# Enhancement of weak-acid absorption by instantaneous dissociation

## Statement

A weak acid HA passes from a gas into water and splits into $\mathrm{H^+}$ and $\mathrm{A^-}$ on the way through the liquid film. With dissociation at equilibrium, the absorption flux exceeds that of an acid that stays whole by the factor

$$E = 1+\frac{D_\pm}{D_{\rm HA}}\,\frac{\sqrt{K_a}}{\sqrt{C_i}+\sqrt{C_b}},\qquad D_\pm=\frac{2D_+D_-}{D_++D_-}.$$

**Symbols.** The coordinate $x$ runs from the gas–liquid interface ($x=0$) to the bulk liquid ($x=\delta$), and fluxes $N$ count as positive in this direction. $C$ is the concentration of undissociated HA, with the values $C_i$ at the interface and $C_b$ in the bulk, and $C_i>C_b\ge 0$. The ion concentrations are $c_+$ and $c_-$. The diffusion coefficients are $D_{\rm HA}$, $D_+$ and $D_-$. The acid constant $K_a=c_+c_-/C$ is a concentration. The enhancement factor compares fluxes at equal undissociated concentrations:

$$E=\frac{N}{D_{\rm HA}(C_i-C_b)/\delta}.$$

**Premises.**

- The film is stagnant, isothermal and in steady state. The solution is dilute and ideal, with constant diffusion coefficients.
- $\mathrm{H^+}$ and $\mathrm{A^-}$ are the sole ions. The ions of water itself, added salts and complexes such as $\mathrm{HF_2^-}$ are left out of the model.
- The liquid is electrically neutral at every point: $c_+=c_-=c$.
- The ions do not enter the gas.
- Dissociation is fast enough for $c^2=K_aC$ to hold at both edges of the film.

The six problems below prove the formula, locate the dissociation in the film, and apply the result to HF entering fresh water.

## Problem 1. Two fluxes that the reaction cannot change

Let $r(x)$ be the net rate of dissociation per volume. Show that, whatever $r$ is,

$$N_+=N_-\quad\text{and}\quad N=N_{\rm HA}+N_-=\text{constant}$$

throughout the film.

**Solution.** Each dissociation removes one HA and creates one ion of each kind. The steady-state balances are therefore

$$\frac{dN_{\rm HA}}{dx}=-r,\qquad \frac{dN_+}{dx}=r,\qquad \frac{dN_-}{dx}=r.$$

Subtracting the third from the second gives $d(N_+-N_-)/dx=0$, so the difference of the ion fluxes is constant. At $x=0$ both ion fluxes vanish, because the ions do not enter the gas. The constant is zero, and $N_+=N_-$ everywhere: the film carries no electric current.

Adding the first and third balances gives $d(N_{\rm HA}+N_-)/dx=0$. The sum $N$ is the flux of the group A in both of its forms. At the interface it equals $N_{\rm HA}(0)$, which is the rate at which the gas delivers acid per area.

## Problem 2. One diffusion coefficient for the ion pair

Show that the two ions move together according to

$$N_+=N_-=-D_\pm\frac{dc}{dx},\qquad D_\pm=\frac{2D_+D_-}{D_++D_-}.$$

**Solution.** Let $\phi$ be the electric potential and $\psi=F\phi/(RT)$ its dimensionless form. The Nernst–Planck equations for ions of charge $+1$ and $-1$, with $c_+=c_-=c$, read

$$N_+=-D_+\left(\frac{dc}{dx}+c\frac{d\psi}{dx}\right),\qquad N_-=-D_-\left(\frac{dc}{dx}-c\frac{d\psi}{dx}\right).$$

Problem 1 requires $N_+=N_-$. Solving this condition for the field term gives

$$c\frac{d\psi}{dx}=-\frac{D_+-D_-}{D_++D_-}\,\frac{dc}{dx}.$$

Inserted into the first equation, it yields

$$N_+=-D_+\left(1-\frac{D_+-D_-}{D_++D_-}\right)\frac{dc}{dx}=-\frac{2D_+D_-}{D_++D_-}\,\frac{dc}{dx}.$$

The second equation gives the same flux. If $D_+>D_-$, the field slows the cation and speeds up the anion until both keep pace. The coefficient $D_\pm$ is the harmonic mean of $D_+$ and $D_-$, so it lies between them.

## Problem 3. The enhancement factor

Derive the formula for $E$ from Problems 1 and 2.

**Solution.** The neutral molecule feels no electric force in this model and obeys Fick's law, $N_{\rm HA}=-D_{\rm HA}\,dC/dx$. The conserved flux is then

$$N=-\frac{d}{dx}\left(D_{\rm HA}C+D_\pm c\right).$$

Since $N$ is constant, integration from $x=0$ to $x=\delta$ gives

$$N\delta=D_{\rm HA}(C_i-C_b)+D_\pm(c_i-c_b).$$

The rate $r$ has dropped out. Equilibrium enters through the two edge values $c_i=\sqrt{K_aC_i}$ and $c_b=\sqrt{K_aC_b}$. Division by $D_{\rm HA}(C_i-C_b)$ leads to

$$E=1+\frac{D_\pm\sqrt{K_a}}{D_{\rm HA}}\,\frac{\sqrt{C_i}-\sqrt{C_b}}{C_i-C_b}.$$

Because $C_i-C_b=(\sqrt{C_i}-\sqrt{C_b})(\sqrt{C_i}+\sqrt{C_b})$, the last fraction is $1/(\sqrt{C_i}+\sqrt{C_b})$. This is the stated result.

A second reading follows where equilibrium holds inside the film. There $dc/dx=\tfrac12\sqrt{K_a/C}\;dC/dx$, so the acid diffuses with the effective coefficient

$$D_{\rm eff}(C)=D_{\rm HA}+\frac{D_\pm}{2}\sqrt{\frac{K_a}{C}}.$$

The integral of $D_{\rm eff}$ from $C_b$ to $C_i$ equals $N\delta$. Hence $E$ is the average of $D_{\rm eff}/D_{\rm HA}$ over the concentration interval between bulk and interface.

## Problem 4. Fresh water, loaded water and the source of the gain

Define

$$b=\frac{D_\pm}{D_{\rm HA}}\sqrt{\frac{K_a}{C_i}}.$$

Show that

1. fresh water ($C_b=0$) gives $E=1+b$, and any bulk loading $0<C_b<C_i$ gives a value between $1+b/2$ and $1+b$;
2. in fresh water the ions and the molecules contribute equally to $N$ at $C_i=C^*=K_a(D_\pm/D_{\rm HA})^2$;
3. dissociation enhances absorption even if the ion pair diffuses no faster than the molecule.

**Solution.**

*Part 1.* Dividing numerator and denominator by $\sqrt{C_i}$ gives

$$E=1+\frac{b}{1+\sqrt{C_b/C_i}}.$$

The denominator rises from 1 at $C_b=0$ towards 2 as $C_b\to C_i$, which proves the bounds. Loading the water lowers $E$ at fixed $C_i$.

*Part 2.* For $C_b=0$ the flux is

$$N=\frac{D_{\rm HA}C_i+D_\pm\sqrt{K_aC_i}}{\delta}.$$

The two terms are equal when $b=1$, that is, when $C_i=C^*$. Then $E=2$. Below $C^*$ the ionic term is the larger one. Since $b\propto C_i^{-1/2}$, a fourfold reduction of $C_i$ doubles $E-1$. The flux $N$ itself still falls, because both of its terms rise with $C_i$.

*Part 3.* Set $D_\pm=D_{\rm HA}$ in the integrated flux of Problem 3. Then

$$E_{\rm cap}=1+\frac{c_i-c_b}{C_i-C_b}=\frac{(C_i+c_i)-(C_b+c_b)}{C_i-C_b}>1.$$

This is the ratio of the difference in total dissolved acid to the difference in undissociated acid. The gain comes from capacity: at a given $C_i$ the water at the interface holds the additional amount $c_i$. A ratio $D_\pm/D_{\rm HA}$ above 1 adds a gain from mobility.

## Problem 5. Where the acid dissociates

Take fresh water and let $\zeta=1-x/\delta$, so that $\zeta=1$ is the interface and $\zeta=0$ the bulk edge. Show that at equilibrium the undissociated acid follows

$$\sqrt{\frac{C}{C_i}}=v(\zeta)=\frac{-b+\sqrt{b^2+4(1+b)\zeta}}{2},$$

and that the ions carry the share

$$s(\zeta)=\frac{N_-}{N}=\frac{b}{\sqrt{b^2+4(1+b)\zeta}}$$

of the flux. Then reconcile $s(1)>0$ with the fact that no ions cross the interface.

**Solution.** By Problem 3 the sum $D_{\rm HA}C+D_\pm c$ is linear in $x$. It vanishes at $\zeta=0$. Division by $D_{\rm HA}C_i$ turns it into

$$v^2+bv=(1+b)\zeta,$$

whose non-negative root is the stated profile. The ionic part of the sum is $bv$, so its share of the constant slope is $s=b\,v'(\zeta)/(1+b)$. Differentiating the profile gives $v'=(1+b)/\sqrt{b^2+4(1+b)\zeta}$ and hence the stated $s$.

At the bulk edge $s(0)=1$: all acid leaves the film as ions. Just below the interface

$$s(1)=\frac{b}{b+2}.$$

The ions that carry this share must form in a thin layer at the surface. To resolve it, take the rate law $r=k(C-c^2/K_a)=kq$, where $q$ measures the departure from equilibrium. The balances are $D_{\rm HA}C''=kq$ and $D_\pm c''=-kq$, with primes for $d/dx$. Differentiating $q$ twice yields

$$q''=kq\left(\frac{1}{D_{\rm HA}}+\frac{2c}{K_aD_\pm}\right)-\frac{2(c')^2}{K_a}.$$

Within the layer the ion flux climbs from zero to $s(1)N$, so $c'$ stays bounded as $k$ grows. To leading order in large $k$ the last term drops out and $c$ may be replaced by $c_i$. The decaying solution is $q=q_0e^{-x/\lambda}$ with

$$\lambda=\left[k\left(\frac{1}{D_{\rm HA}}+\frac{2c_i}{K_aD_\pm}\right)\right]^{-1/2}.$$

The ions formed in the layer amount to $\int_0^\infty kq\,dx=kq_0\lambda$. Equating this to $s(1)N$ gives

$$q_0=\frac{s(1)N}{k\lambda}.$$

Both $\lambda$ and $q_0$ vanish as $k^{-1/2}$. In the limit of instantaneous dissociation the layer becomes a sheet of zero thickness, and $c_i=\sqrt{K_aC_i}$ holds at the interface. The formula for $E$ stands.

## Problem 6. HF entering fresh water

Water in a wet scrubber takes up HF. The undissociated concentration at the interface is $C_i=$ 1 mol/m³, where 1 mol/m³ equals 1 mM, and the bulk is fresh, $C_b=0$. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $K_a$ | 0.7 mol/m³ |
| $D_{\rm HA}$ | 2 × 10⁻⁹ m²/s |
| $D_+$ | 9 × 10⁻⁹ m²/s |
| $D_-$ | 1.5 × 10⁻⁹ m²/s |
| film thickness $\delta$ | 5 × 10⁻⁵ m |
| rate constant $k$ | 10⁶ s⁻¹ |

Find $E$ and the flux. Check that the surface layer is thin. Then find how the answer changes if (a) the bulk already holds 0.25 mol/m³ of undissociated HF, or (b) the stated interface concentration is the total of dissociated and undissociated acid.

**Solution.** The model gives $E=$ 2.08 and $N=$ 8.30 × 10⁻⁵ mol m⁻² s⁻¹.

*Enhancement.* The ion pair diffuses with $D_\pm=$ 2.57 × 10⁻⁹ m²/s. This gives

$$b=\frac{D_\pm}{D_{\rm HA}}\sqrt{\frac{K_a}{C_i}},$$

with the value 1.08, and $E=1+b$. Without dissociation the flux would be $D_{\rm HA}C_i/\delta=$ 4.00 × 10⁻⁵ mol m⁻² s⁻¹. The concentration of equal contributions is $C^*=$ 1.16 mol/m³. The interface concentration lies below it, so the ionic term exceeds the molecular one and $E$ exceeds 2.

How does the enhancement change with the interface concentration, and how much of it can bulk loading take away? The plot shows $E$ against $C_i$ for fresh water and for the limit $C_b\to C_i$, with $K_a=$ 0.7 mol/m³ and $D_\pm/D_{\rm HA}=$ 1.29 held fixed; partly loaded water lies between the curves. Both curves fall towards 1 as $C_i$ rises, the fresh-water curve passes through 2 at $C^*$, and loading removes at most half of the gain $E-1$ at a given $C_i$.

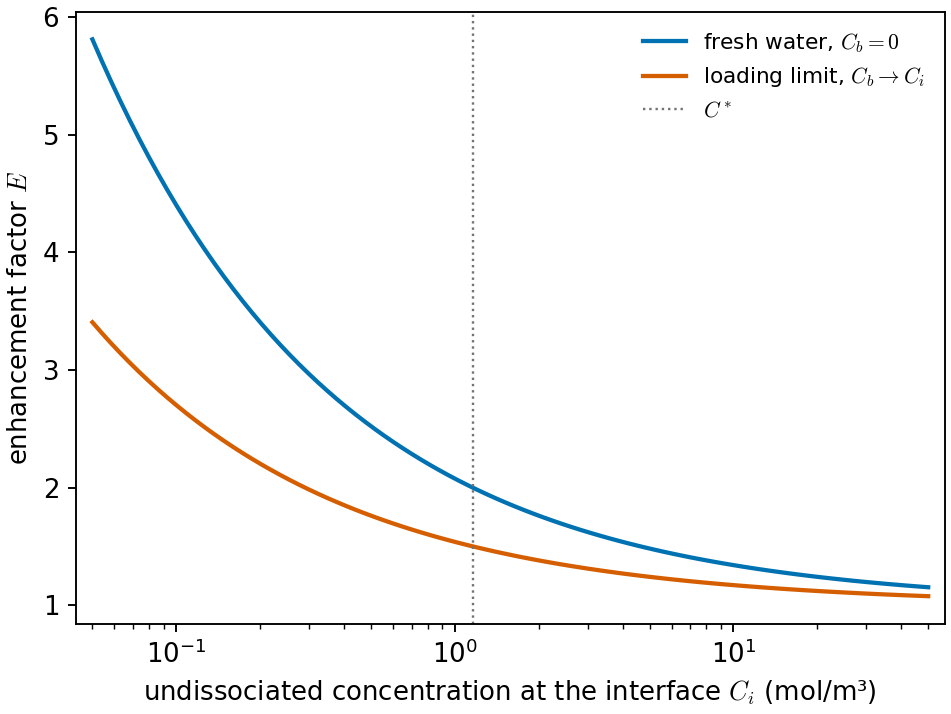

*Source of the gain.* Capacity alone would give $E_{\rm cap}=1+c_i/C_i=$ 1.84. The remaining 0.239 comes from the ratio $D_\pm/D_{\rm HA}$, which is above 1 in this model.

*Place of dissociation.* The formulas of Problem 5 give:

| Position | $C/C_i$ | Ionic share $s$ |
|---|---|---|
| just below the interface, $\zeta=1$ | 1 | 0.350 |
| middle of the film, $\zeta=1/2$ | 0.377 | 0.467 |
| bulk edge, $\zeta=0$ | 0 | 1 |

*Surface layer.* Its thickness is $\lambda=$ 26.4 nm, less than a thousandth of $\delta$. The departure from equilibrium at the interface is $q_0/C_i=$ 0.11 %. With the assumed $k$, the premise of equilibrium at the interface is met to within one percent of $C_i$.

*Variant (a), loaded water.* The full formula with $C_b>0$ applies, and $N=E\,D_{\rm HA}(C_i-C_b)/\delta$.

*Variant (b), total concentration given.* Let $C_T$ be the total, so $C_i+c_i=C_T$. Equilibrium requires $c_i^2=K_a(C_T-c_i)$, whose positive root is

$$c_i=\frac{-K_a+\sqrt{K_a^2+4K_aC_T}}{2}.$$

With $C_T=$ 1 mol/m³ the undissociated part is $C_i=C_T-c_i=$ 0.443 mol/m³, and this value enters $E$.

| Case | $C_i$ (mol/m³) | $C_b$ (mol/m³) | $E$ | $N$ (mol m⁻² s⁻¹) |
|---|---|---|---|---|
| fresh water, undissociated $C_i$ given | 1 | 0 | 2.08 | 8.30 × 10⁻⁵ |
| (a) loaded water | 1 | 0.25 | 1.72 | 5.15 × 10⁻⁵ |
| (b) fresh water, total given | 0.443 | 0 | 2.62 | 4.64 × 10⁻⁵ |

Loading the water lowers both the enhancement and the flux. In case (b) the enhancement is larger than in the first case while the flux is smaller: $E$ is a ratio to the molecular flux at the same undissociated concentration, and that concentration has dropped. A value of $E$ therefore determines a flux once $C_i$, $C_b$, $D_{\rm HA}$ and $\delta$ are stated with it.